## Appendix A. Response of the Hückel bond orders and π energy of butadiene

### A.1 Bond orders and energy as matrix functions

Take an orthonormal basis of one real orbital per atom, and independent electrons with the Hamiltonian $H=\alpha I+\beta A$, where $\beta<0$. The real symmetric matrix $A$ is the weighted adjacency matrix. Its off-diagonal elements are resonance integrals in units of $\beta$, and a diagonal element $h$ shifts a site energy to $\alpha+h\beta$. A normalised eigenvector $c_j$ with eigenvalue $x_j$ has the energy $\alpha+x_j\beta$.

We assume that no $x_j$ vanishes and that the $N$ electrons fill the orbitals with $x_j>0$ doubly, leaving the rest empty. The total energy is written $N\alpha+\beta E_\pi$, so a rise of the dimensionless $E_\pi$ is a stabilisation. The occupations are $1+x_j/|x_j|$, which gives the Hall–Ruedenberg formulas

$$P=2\sum_{x_j>0}c_jc_j^T=I+A(A^2)^{-1/2},\qquad E_\pi=\mathrm{Tr}(PA)=\mathrm{Tr}\,A+\mathrm{Tr}\,(A^2)^{1/2}.\tag{1}$$

All matrix roots are positive definite. The diagonal elements of $P$ are the populations $q_r$, and the others are the bond orders $p_{rs}$.

In an alternant with equal site energies, the atoms form two sets with no coupling inside a set. Let the block $B$ between the sets be square and nonsingular. Then $A^2$ has the diagonal blocks $BB^T$ and $B^TB$, and (1) becomes

$$A=\begin{pmatrix}0&B\\B^T&0\end{pmatrix},\qquad P=\begin{pmatrix}I&U\\U^T&I\end{pmatrix},\qquad U=B(B^TB)^{-1/2}.\tag{2}$$

Since $U^TU=I$, the bond-order block $U$ is the orthogonal polar factor of $B$. Let $(B^TB)^{1/2}$ have eigenvalues $\sigma_i>0$ and orthonormal eigenvectors $w_i$; the eigenvalues of $A$ are then $\pm\sigma_i$. For any orthogonal $O$,

$$\mathrm{Tr}(B^TO)=\sum_i\sigma_i\,(Uw_i)\cdot(Ow_i)\le\sum_i\sigma_i ,$$

and equality requires $O=U$. Therefore

$$E_\pi=2\,\mathrm{Tr}\,(B^TB)^{1/2}=\max_{O}\,2\,\mathrm{Tr}(B^TO).\tag{3}$$

### A.2 The question

Number the carbon atoms of butadiene 1 to 4 along the chain. With rows for atoms 1, 3 and columns for atoms 2, 4,

$$B=\begin{pmatrix}a&t\\k&b\end{pmatrix},\qquad U=\begin{pmatrix}p_{12}&p_{14}\\p_{23}&p_{34}\end{pmatrix}.$$

Here $a$ and $b$ weight the terminal bonds, $k$ the central bond, and $t$ a coupling between the ends. Orbital phases are chosen to make $a$, $b$ and $k$ positive. The reference model has the assumed weights $a=b=k=1$, $t=0$ and an assumed $|\beta|$ of 2.5 eV; all results below belong to this model.

How do $E_\pi$ and the bond orders respond to each of the following changes, made separately?

- **(a)** The central bond is twisted by $\theta=\pi/4$, with the assumed law $k=\cos\theta$.
- **(b)** One terminal bond is strengthened to $a=1+\delta$, with $\delta$ = 0.2.
- **(c)** The terminal bonds change oppositely, $a=1+\delta$ and $b=1-\delta$, with the same $\delta$.
- **(d)** The ends are coupled with $|t|$ = 0.2, either as a Hückel ring ($t>0$) or as a Möbius ring ($t<0$).
- **(e)** Atoms 1 and 3 receive the diagonal element $+h$, and atoms 2 and 4 receive $-h$, with $h$ = 0.2.

### A.3 Prediction by reasoning

Let $B$ change to $B+\Delta B$, with polar factor $U'$. Using the old $U$ as a trial matrix in (3) gives

$$\Delta E_\pi\ge 2\,\mathrm{Tr}(\Delta B^TU)=2\sum_{rs}\Delta B_{rs}\,p_{rs}.\tag{4}$$

Because the trace in (3) is stationary at its maximum, the right side is also the first-order change. Using $U'$ as a trial matrix for the old $B$, and adding the two inequalities, gives

$$\mathrm{Tr}\left[\Delta B^T(U'-U)\right]>0\quad\text{if }U'\ne U.\tag{5}$$

Thus, when a single weight is changed, its own bond order moves in the same direction.

The determinants of $U$ and $B$ have the same sign. For $\det B=ab-kt>0$, $U$ is therefore a rotation through some angle $\varphi$:

$$p_{12}=p_{34}=\cos\varphi,\qquad p_{23}=-p_{14}=\sin\varphi.\tag{6}$$

In the reference model, (3) is the maximum of $2(2\cos\varphi+\sin\varphi)$. Hence $E_\pi=2\sqrt5$, $p_{12}=2/\sqrt5$ and $p_{23}=1/\sqrt5$. Both sine and cosine have nonzero slope there, so a change of any single weight displaces the maximum. The constraint $p_{12}^2+p_{23}^2=1$ gives $\Delta p_{23}\approx-2\Delta p_{12}$ to first order: the central bond responds twice as strongly as a terminal bond, and oppositely.

**(a)** Lowering $k$ lowers $p_{23}$ by (5), and both terminal bond orders rise. By (4), $E_\pi$ falls at first order, and the loss is at most $2(1-\cos\theta)/\sqrt5$.

**(b)** Raising $a$ raises $p_{12}$. By (6), the untouched bond 3–4 gains the same amount, while $p_{23}$ falls. The gain in $E_\pi$ is at least $4\delta/\sqrt5$.

**(c)** For every rotation $O$, $\mathrm{Tr}(\Delta B^TO)=\delta(O_{11}-O_{22})=0$. The function being maximised is unchanged, so neither $E_\pi$ nor $P$ changes as long as $\det B=1-\delta^2>0$.

**(d)** The ends have the negative bond order $p_{14}=-1/\sqrt5$, so the first-order change of $E_\pi$ is $-2t/\sqrt5$. Hückel closure destabilises; it raises $p_{14}$, hence lowers $p_{23}$ and raises $p_{12}$. Möbius closure reverses each of these signs.

**(e)** The diagonal blocks of $A$ are now $\pm hI$, so we return to (1). The off-diagonal blocks of $A^2$ still cancel, leaving the diagonal blocks $h^2I+BB^T$ and $h^2I+B^TB$. The eigenvalues of $A$ are $\pm\sqrt{\sigma_i^2+h^2}$, and

$$0<\Delta E_\pi=2\sum_i\left(\sqrt{\sigma_i^2+h^2}-\sigma_i\right)<h^2\sum_i\frac1{\sigma_i}=\sqrt5\,h^2 .$$

The last step uses $\sigma_1+\sigma_2=\sqrt5$ and $\sigma_1\sigma_2=\det B=1$. The stabilisation is of second order. The block of $P$ for atoms 1 and 3 is $I+h(h^2I+BB^T)^{-1/2}$, so these atoms gain electrons. The inter-set block has the singular values $\sigma_i/\sqrt{\sigma_i^2+h^2}<1$, so it is no longer a rotation and the constraint (6) is lifted.

### A.4 Calculation

Over rotations, $\mathrm{Tr}(B^TO)=(a+b)\cos\varphi+(k-t)\sin\varphi$. Over reflections, with $O_{11}=-O_{22}=\cos\varphi$ and $O_{12}=O_{21}=\sin\varphi$, it is $(a-b)\cos\varphi+(k+t)\sin\varphi$. The respective maxima are

$$R_+=\sqrt{(a+b)^2+(k-t)^2},\qquad R_-=\sqrt{(a-b)^2+(k+t)^2},$$

with $R_+^2-R_-^2=4\det B$. Changes (a) to (d) keep $\det B>0$, so

$$E_\pi=2R_+,\qquad p_{12}=p_{34}=\frac{a+b}{R_+},\qquad p_{23}=-p_{14}=\frac{k-t}{R_+}.\tag{7}$$

With $u=a+b$ and $v=k-t$, expansion about the reference to second order gives

$$\Delta E_\pi\approx\frac{4\Delta u+2\Delta v}{\sqrt5}+\frac{(2\Delta v-\Delta u)^2}{5\sqrt5}.\tag{8}$$

The first term is the bound (4), and the second is non-negative, as that bound requires.

For (e), the Cayley–Hamilton theorem gives, for a positive definite $2\times2$ matrix $M$,

$$M^{-1/2}=\frac{(\mathrm{Tr}\,M+D)I-M}{DS},\qquad D=\sqrt{\det M},\qquad S=\mathrm{Tr}\,M^{1/2}=\sqrt{\mathrm{Tr}\,M+2D}.$$

Both blocks of $A^2$ have $D=\sqrt{1+3h^2+h^4}$ and $S=\sqrt{3+2h^2+2D}$. Equation (1) then yields $E_\pi=2S$ and

$$p_{12}=p_{34}=\frac{1+h^2+D}{DS},\qquad p_{23}=\frac{h^2+D}{DS},\tag{9}$$

$$q_1-1=1-q_4=\frac{h(2+h^2+D)}{DS},\qquad q_3-1=1-q_2=\frac{h(1+h^2+D)}{DS}.\tag{10}$$

The table compares the predictions of A.3 with these formulas. The predicted value is a lower bound in (a) to (d) and an upper bound in (e). The reference values are $E_\pi$ = 4.472, $p_{12}$ = 0.894 and $p_{23}$ = 0.447.

| Change | Predicted $\Delta E_\pi$ | Calculated $\Delta E_\pi$ | $\beta\,\Delta E_\pi$ (eV) | $\Delta p_{12}=\Delta p_{34}$ | $\Delta p_{23}$ |
|---|---|---|---|---|---|
| (a) twist | -0.262 | -0.229 | 0.57 | 0.048 | -0.114 |
| (b) one terminal bond | 0.358 | 0.361 | -0.90 | 0.016 | -0.033 |
| (c) opposite changes | 0 | 0 | 0 | 0 | 0 |
| (d) Hückel closure | -0.179 | -0.164 | 0.41 | 0.034 | -0.076 |
| (d) Möbius closure | 0.179 | 0.193 | -0.48 | -0.037 | 0.067 |
| (e) site energies | 0.089 | 0.088 | -0.22 | -0.025 | 0.008 |

In (c) the orbital energies move although their occupied sum is fixed. For $\det B>0$, the identity $(\sigma_1\pm\sigma_2)^2=\mathrm{Tr}(B^TB)\pm2\det B$ gives $\sigma_1\pm\sigma_2=R_\pm$, where $\sigma_1\ge\sigma_2$. The gap between the highest filled and lowest empty levels is $(R_+-R_-)|\beta|=(\sqrt5-\sqrt{1+4\delta^2})|\beta|$, and it falls from 3.09 eV to 2.90 eV.

In (d) the quadratic term of (8) is the same for both signs of $t$, and the Möbius gain exceeds the Hückel loss. If $t$ is increased towards 1, (7) gives $E_\pi\to4$, $p_{12}\to1$ and $p_{23}\to0$. At $t=1$ the block $B$ is singular, which violates the premise of (1). For $t>1$ the maximum is a reflection, with $E_\pi=2(1+t)$, $p_{12}=p_{34}=0$ and $p_{23}=p_{14}=1$. The double bonds thus jump to the other pair of sides, and the slope $dE_\pi/dt=2p_{14}$ jumps from 0 to 2.

The coupling $t$ runs in the figure from Möbius closure ($t<0$) to Hückel closure ($t>0$), and $E_\pi$ is plotted at fixed $a=b=k=1$. The lower bound $2\sqrt5-2t/\sqrt5$ from (4) is the tangent at the open chain and lies below the calculated curve everywhere else. The curve has its minimum $E_\pi=4$ in a kink at $t=1$, where the maximum in (3) passes from a rotation to a reflection.

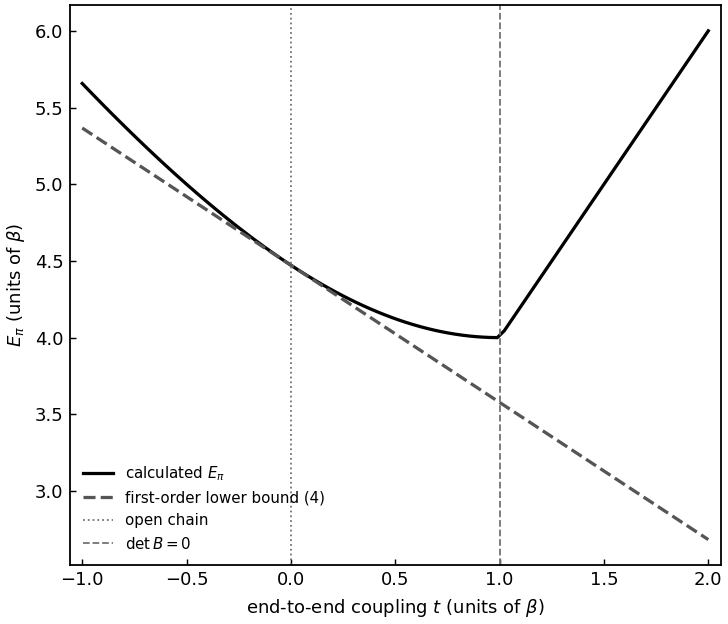

In (e), equation (10) gives $q_1$ = 1.257 and $q_3$ = 1.174, so the end atom gains more than the inner one. To second order in $h$, (9) gives $p_{12}\approx(2-\tfrac32h^2)/\sqrt5$ and $p_{23}\approx(1+\tfrac12h^2)/\sqrt5$. A small $h$ of either sign therefore lowers the terminal bond orders and raises the central one.